# Solution key: geometric superfluid weight of a flat band and its topological bound

**Result to be shown.** Let a flat band be isolated and let its pairing gap be uniform. Its superfluid weight at zero temperature is then proportional to $(e^2/\hbar^2)\,\Delta_0\sqrt{\nu(1-\nu)}\int d^2k\,\mathrm{tr}\,g$, where $0<\nu<1$ is the filled fraction of the band. The zone integral is at least $2\pi|C|$. This bounds $D_s$ from below and, once the temperature dependence of the gap is included, also $T_{\rm BKT}$.

## 1. Model and conventions

**Flavours.** The model magic-angle bilayer is assumed to have four flavours (two valleys, two spins) and a finite number of orbitals per moiré cell. Time reversal links the flavours in an assumed number $N_p=$ 2 of pairs. If one member of a pair has the Bloch matrix $h(\mathbf k)$, the other has $h^*(-\mathbf k)$. Orbital positions are included in the Bloch phases, so that $\partial_{\mathbf k}h$ gives the current.

**Band.** The lower flat band of each flavour has constant energy $\varepsilon_0$, and a gap of at least $W$ separates it from all other bands. Its Chern number $C$ has the assumed magnitude $|C|=$ 1, with opposite signs in the two valleys. The model has threefold rotation symmetry.

**Filling.** The moiré filling $n_m$ counts electrons per moiré cell from neutrality. The lower bands are full at $n_m=0$ and empty at $n_m=-4$. With all flavours equally filled, $\nu=(4+n_m)/4$.

**Geometry.** For the flat-band state $|u\rangle$ with projector $P=|u\rangle\langle u|$, define

$$|a_i\rangle=(1-P)|\partial_i u\rangle,\qquad g_{ij}=\mathrm{Re}\langle a_i|a_j\rangle,\qquad \Omega=-2\,\mathrm{Im}\langle a_x|a_y\rangle,\qquad \int d^2k\,\Omega=2\pi C .$$

**Superfluid weight.** The current response is $J_i=-D_{ij}A_j$. The order parameter $\Delta e^{2i\mathbf q\cdot\mathbf r}$ has the same amplitude on every orbital, and the twist does not change the relative orbital phases. A twist $\mathbf q$ is equivalent to a vector potential of size $\hbar q/e$, so the free energy per area changes by

$$\delta F=\tfrac12\frac{\hbar^2}{e^2}D_{ij}q_iq_j .\tag{1}$$

By time reversal, $\Delta$ and the chemical potential $\mu$ are even in $\mathbf q$, so they shift at order $q^2$. The grand potential is stationary in $\Delta$, and a Legendre transform connects fixed $\mu$ to fixed $\nu$. The $q^2$ term of the free energy can therefore be computed at fixed $\Delta$ and $\mu$.

**Gap and filling.** Write $\xi=\varepsilon_0-\mu$, $E=\sqrt{\xi^2+\Delta^2}$ and $t=\tanh(E/2k_BT)$. For one flavour pair, the flat-band grand potential per wavevector is

$$\omega=\xi-2k_BT\ln\!\left[2\cosh\frac{E}{2k_BT}\right]+\frac{\Delta^2}{G},\tag{2}$$

where the pairing strength $G$ does not depend on temperature. The conditions $\partial\omega/\partial\Delta=0$ and $\partial\omega/\partial\xi=2\nu$ give

$$\frac tE=\frac2G\equiv\frac1{E_*},\qquad 1-2\nu=\frac{\xi t}{E}=\frac{\xi}{E_*}.\tag{3}$$

At fixed $\nu$, $\xi=(1-2\nu)E_*$ is thus independent of temperature in the paired state. At $T=0$, $t=1$ and $E=E_*$, so

$$\Delta_0=2E_*\sqrt{\nu(1-\nu)} .\tag{4}$$

**From a stiffness bound to a temperature bound.** Suppose that $(\hbar^2/e^2)D_s(T)=\lambda\,\Delta(T)^2/E_*$, with $\lambda$ independent of $T$. The phase of the order parameter is $\theta=2\mathbf q\cdot\mathbf r$. Comparing (1) with $\tfrac12J(\nabla\theta)^2$ gives $J=\hbar^2D_s/4e^2$. The Nelson–Kosterlitz criterion $k_BT=\pi J/2$, applied to the mean-field stiffness, becomes

$$k_BT_{\rm BKT}=\frac{\pi\hbar^2}{8e^2}D_s(T_{\rm BKT}).\tag{5}$$

Set $x=E/E_*$. Equation (3) gives $k_BT=E_*x/(2\,\mathrm{artanh}\,x)$ and $\Delta^2=E_*^2[x^2-(1-2\nu)^2]$. Hence (5) reads

$$\frac{x}{2\,\mathrm{artanh}\,x}=\frac{\pi\lambda}{8}\left[x^2-(1-2\nu)^2\right],\qquad |1-2\nu|<x<1 .\tag{6}$$

Since $\mathrm{artanh}(x)/x=1+x^2/3+x^4/5+\dots$ increases with $x$, the left side decreases, and it tends to zero as $x\to1$. The right side increases from zero. There is one crossing. A larger $\lambda$ moves it to smaller $x$, which means higher $T$. A lower bound on $\lambda$ therefore gives a lower bound on $T_{\rm BKT}$.

## 2. First derivation: overlap of the paired Bloch states

**Step 1: project.** The twist pairs an electron at $\mathbf k+\mathbf q$ with its partner at $-\mathbf k+\mathbf q$. The hole block of the Bogoliubov–de Gennes matrix is then $-[h(\mathbf k-\mathbf q)-\mu]$. Projected onto the flat band, the matrix is

$$\begin{pmatrix}\xi&\Delta s\\ \Delta s^*&-\xi\end{pmatrix},\qquad s=\langle u(\mathbf k+\mathbf q)|u(\mathbf k-\mathbf q)\rangle,\qquad E(\mathbf q)^2=\xi^2+\Delta^2|s|^2 .$$

The flat band has no kinetic energy to change, so the twist acts through the overlap $s$.

**Step 2: expand the overlap.** With $P_\pm=P(\mathbf k\pm\mathbf q)$ and $\mathrm{tr}\,P_\pm=1$,

$$|s|^2=\mathrm{tr}\,P_+P_-=1-\tfrac12\mathrm{tr}(P_+-P_-)^2=1-2q_iq_j\,\mathrm{tr}(\partial_iP\,\partial_jP)+O(q^4).$$

Since $\partial_iP=|a_i\rangle\langle u|+|u\rangle\langle a_i|$ and $\langle u|a_i\rangle=0$, the trace is $2g_{ij}$. Therefore

$$|s|^2=1-4q_iq_jg_{ij}+O(q^4).\tag{7}$$

**Step 3: grand potential.** From (2), $\partial\omega/\partial(E^2)=-t/2E$. Equation (7) gives $\delta(E^2)=-4\Delta^2q_iq_jg_{ij}$, so

$$\delta\omega=\frac{2\Delta^2t}{E}\,q_iq_jg_{ij}.\tag{8}$$

**Step 4: superfluid weight.** Integrate over the moiré zone, sum over $N_p$ pairs, compare with (1) and use $t/E=1/E_*$:

$$D_{ij}(T)=\frac{4e^2}{\hbar^2}N_p\frac{\Delta(T)^2}{E_*}\int\frac{d^2k}{(2\pi)^2}\,g_{ij}.\tag{9}$$

A symmetric $2\times2$ tensor with threefold rotation symmetry is a multiple of the identity, so $D_s=\tfrac12\mathrm{tr}\,D$. At $T=0$, (4) gives $\Delta_0^2/E_*=2\Delta_0\sqrt{\nu(1-\nu)}$ and

$$\boxed{D_s(0)=\frac{4e^2}{\hbar^2}N_p\Delta_0\sqrt{\nu(1-\nu)}\int\frac{d^2k}{(2\pi)^2}\,\mathrm{tr}\,g}\tag{10}$$

**Step 5: topological bound.** A squared norm is not negative:

$$0\le\big\||a_x\rangle\pm i|a_y\rangle\big\|^2=\mathrm{tr}\,g\mp2\,\mathrm{Im}\langle a_x|a_y\rangle=\mathrm{tr}\,g\pm\Omega .$$

Both signs together give $\mathrm{tr}\,g\ge|\Omega|$. Hence

$$\int d^2k\,\mathrm{tr}\,g\ \ge\int d^2k\,|\Omega|\ \ge\left|\int d^2k\,\Omega\right|=2\pi|C|,$$

$$\boxed{D_s(0)\ \ge\ \frac{2e^2}{\pi\hbar^2}N_p|C|\,\Delta_0\sqrt{\nu(1-\nu)}}\tag{11}$$

**Step 6: transition temperature.** Equation (9) has the form required in Section 1, with

$$\lambda=2N_p\int\frac{d^2k}{(2\pi)^2}\mathrm{tr}\,g\ \ge\ \frac{N_p|C|}{\pi}.$$

Thus $T_{\rm BKT}\ge T_{\rm low}$, where $T_{\rm low}$ solves

$$k_BT_{\rm low}=\frac{N_p|C|}{8}\,\frac{\Delta(T_{\rm low})^2}{E_*}.\tag{12}$$

## 3. Second derivation: linear response with all bands

**Step 1: perturbation.** Take $\mathbf q$ along a fixed direction and let a prime denote the derivative along it. With Pauli matrices $\tau$ in particle–hole space, the Bogoliubov–de Gennes matrix expands as

$$H(q)=(h-\mu)\tau_z+\Delta\tau_x+q\,h'\,\tau_0+\tfrac12q^2h''\,\tau_z+\dots$$

The normal-ordering constant $\mathrm{tr}[h(\mathbf k-\mathbf q)-\mu]$ has a zone integral independent of $q$.

At $q=0$ the uniform gap does not mix bands. Band $n$ has levels $\pm E_n$, with $\xi_n=\varepsilon_n-\mu$ and $E_n=\sqrt{\xi_n^2+\Delta^2}$. Their spinors are $(\alpha_n,\beta_n)$ and $(-\beta_n,\alpha_n)$, where

$$\alpha_n^2=\tfrac12(1+\xi_n/E_n),\qquad \beta_n^2=\tfrac12(1-\xi_n/E_n),\qquad \alpha_n\beta_n=\Delta/2E_n .$$

The term linear in $q$ is $\sum_n\varepsilon_n'$, whose zone integral vanishes.

**Step 2: diamagnetic part.** With $t_n=\tanh(E_n/2k_BT)$, the thermal mean of $\tau_z$ in band $n$ is $-t_n\xi_n/E_n$. Second-order perturbation theory for the band energy gives

$$\langle n|h''|n\rangle=\varepsilon_n''+2\sum_{m\ne n}\frac{|h'_{mn}|^2}{\varepsilon_m-\varepsilon_n}.$$

For each unordered pair of bands, the interband part contributes to $\delta\omega/q^2$ the amount

$$|h'_{mn}|^2\,\frac{t_m\xi_m/E_m-t_n\xi_n/E_n}{\xi_m-\xi_n}.\tag{13}$$

**Step 3: paramagnetic part.** For levels $e_a$ with Fermi occupations $f_a$, the second-order change from $V=q\,h'\tau_0$ is

$$\tfrac12\sum_{a,b}|V_{ab}|^2\,\frac{f_a-f_b}{e_a-e_b}.$$

The spinor overlaps squared are

$$c_\pm=\tfrac12\left[1\pm\frac{\xi_m\xi_n+\Delta^2}{E_mE_n}\right],$$

with $c_+$ for levels of equal sign and $c_-$ for levels of opposite sign. The same pair of bands contributes

$$-|h'_{mn}|^2\left[c_-\frac{t_m+t_n}{E_m+E_n}+c_+\frac{t_m-t_n}{E_m-E_n}\right].\tag{14}$$

**Step 4: add.** Use $E_m^2-E_n^2=\xi_m^2-\xi_n^2$. The coefficient of $t_m$ in (13) plus (14), without the factor $|h'_{mn}|^2$, is

$$\frac{\xi_m(\xi_m+\xi_n)-(E_m^2+\xi_m\xi_n+\Delta^2)}{E_m(\xi_m^2-\xi_n^2)}=-\frac{2\Delta^2}{E_m(\xi_m^2-\xi_n^2)} .$$

The coefficient of $t_n$ follows by exchanging $m$ and $n$. The pair therefore contributes

$$\frac{2\Delta^2|h'_{mn}|^2}{\xi_m^2-\xi_n^2}\left(\frac{t_n}{E_n}-\frac{t_m}{E_m}\right).\tag{15}$$

**Step 5: isolate the flat band.** Let $n=0$ be the flat band. Let $\Delta/W\to0$ with $\xi_0$, $E_0$ and $k_BT$ all of order $\Delta$. First-order perturbation theory for the states gives

$$|h'_{m0}|^2=(\xi_m-\xi_0)^2\,|\langle m|u'\rangle|^2 .$$

For a remote band, $(\xi_m-\xi_0)^2/(\xi_m^2-\xi_0^2)\to1$, and $t_m/E_m$ is smaller than $t_0/E_0$ by a factor of order $\Delta/W$. Equation (15) becomes $(2\Delta^2t_0/E_0)|\langle m|u'\rangle|^2$.

The remaining terms are of higher order:

- The flat band has $\varepsilon_0'=\varepsilon_0''=0$, so it has no intraband term.
- Two remote bands give $2\Delta^2|h'_{mn}|^2/[E_mE_n(E_m+E_n)]$, up to thermally activated terms. This is of order $\Delta^2$, whereas the flat-band term is of order $\Delta$.
- The intraband term of a remote band becomes $\tfrac12(\varepsilon_m')^2\Delta^2/E_m^3$ after integration by parts, again up to thermally activated terms. It is also of order $\Delta^2$.

The sum over remote bands is $\sum_{m\ne0}|\langle m|u'\rangle|^2$, which is the metric along the chosen direction. The direction is arbitrary, so the full quadratic form is

$$\delta\omega=\frac{2\Delta^2t_0}{E_0}\,q_iq_jg_{ij}.$$

Integrating over the zone, summing over $N_p$ pairs and comparing with (1), with $t_0/E_0=1/E_*$, gives

$$D_{ij}(T)=\frac{4e^2N_p}{\hbar^2}\,\frac{\Delta(T)^2}{E_*}\int\frac{d^2k}{(2\pi)^2}\,g_{ij}.$$

Half the trace at $T=0$, with (4), is the boxed weight (10).

**Step 6: bound from matrix elements.** For each remote band define

$$X_m=\frac{\langle m|\partial_xh|u\rangle}{\varepsilon_0-\varepsilon_m},\qquad Y_m=\frac{\langle m|\partial_yh|u\rangle}{\varepsilon_0-\varepsilon_m}.$$

Then $\mathrm{tr}\,g=\sum_m(|X_m|^2+|Y_m|^2)$ and $\Omega=-2\,\mathrm{Im}\sum_mX_m^*Y_m$. It follows that

$$|\Omega|\le\sum_m2|X_m||Y_m|\le\sum_m(|X_m|^2+|Y_m|^2)=\mathrm{tr}\,g .$$

Integration over the zone gives $\int d^2k\,\mathrm{tr}\,g\ge2\pi|C|$. Inserted in the weight just found, this gives the bound (11). It also gives $\lambda\ge N_p|C|/\pi$, and by (6) the temperature bound (12).

## 4. Numbers for the stated filling

The given data are $n_m=$ −2.3 and $\Delta_0=$ 0.5 meV. The remaining inputs are the assumed parameters of the model, $N_p=$ 2 and $|C|=$ 1.

| Quantity | Value |
|---|---|
| Filled fraction $\nu=(4+n_m)/4$ | 0.425 |
| $\sqrt{\nu(1-\nu)}$ | 0.494 |
| $E_*$ from (4) | 0.506 meV |
| Lower bound on $\hbar^2D_s(0)/e^2$ from (11) | 0.315 meV |
| Gap $\Delta(T_{\rm low})$ | 0.485 meV |
| Lower bound $T_{\rm low}$ from (12) | 1.35 K |

The fraction $\nu$, not the moiré filling $n_m$, enters the square root; a negative $n_m$ would make $n_m(1-n_m)$ negative.

Inserting the zero-temperature bound (11) directly into (5) would give 1.43 K. This exceeds $T_{\rm low}$ because it ignores the decrease of $\Delta(T)$, so (11) alone does not guarantee it as a lower bound on $T_{\rm BKT}$.

The stiffness $\hbar^2D_s/e^2$ is plotted against temperature for $n_m=$ −2.3, $\Delta_0=$ 0.5 meV, $N_p=$ 2 and $|C|=$ 1: its lower bound $N_p|C|\,\Delta(T)^2/(\pi E_*)$, the zero-temperature value of that bound, and the value $8k_BT/\pi$ required by (5). The bound falls as the gap closes, so it meets the rising line at $T_{\rm low}=$ 1.35 K, below the crossing of the zero-temperature value at 1.43 K.

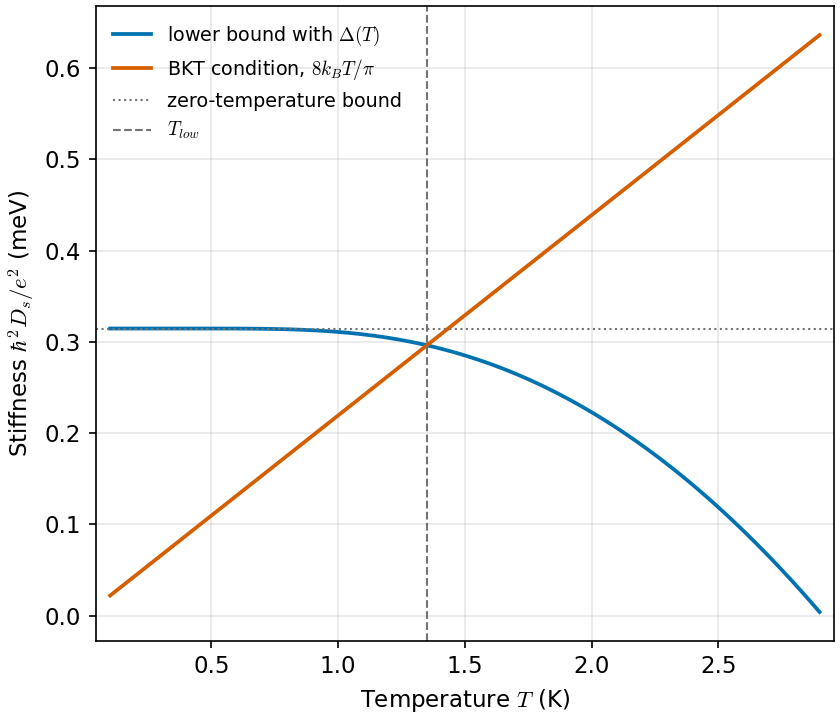

## 5. What each route assumes

**Both routes** assume:

- time-reversed flavour pairs, equally filled, with a perfectly flat and isolated band;
- a mean-field gap equal on all orbitals, whose relative orbital phases do not respond to the twist;
- threefold symmetry, used to replace $D_s$ by half the trace;
- for $T_{\rm BKT}$, a temperature-independent $G$ and the mean-field stiffness in the Nelson–Kosterlitz criterion.

**The overlap route** assumes from the start that pairing can be projected onto the flat band. It needs a smooth projector $P(\mathbf k)$ but no information about the energies or degeneracies of the remote bands.

**The response route** keeps all bands and obtains the projection as the leading order in $\Delta/W$. It needs a finite set of bands, taken to be nondegenerate at each $\mathbf k$, and second-order perturbation theory in the twist. For the leading term it also needs $k_BT$ of order $\Delta$ or smaller.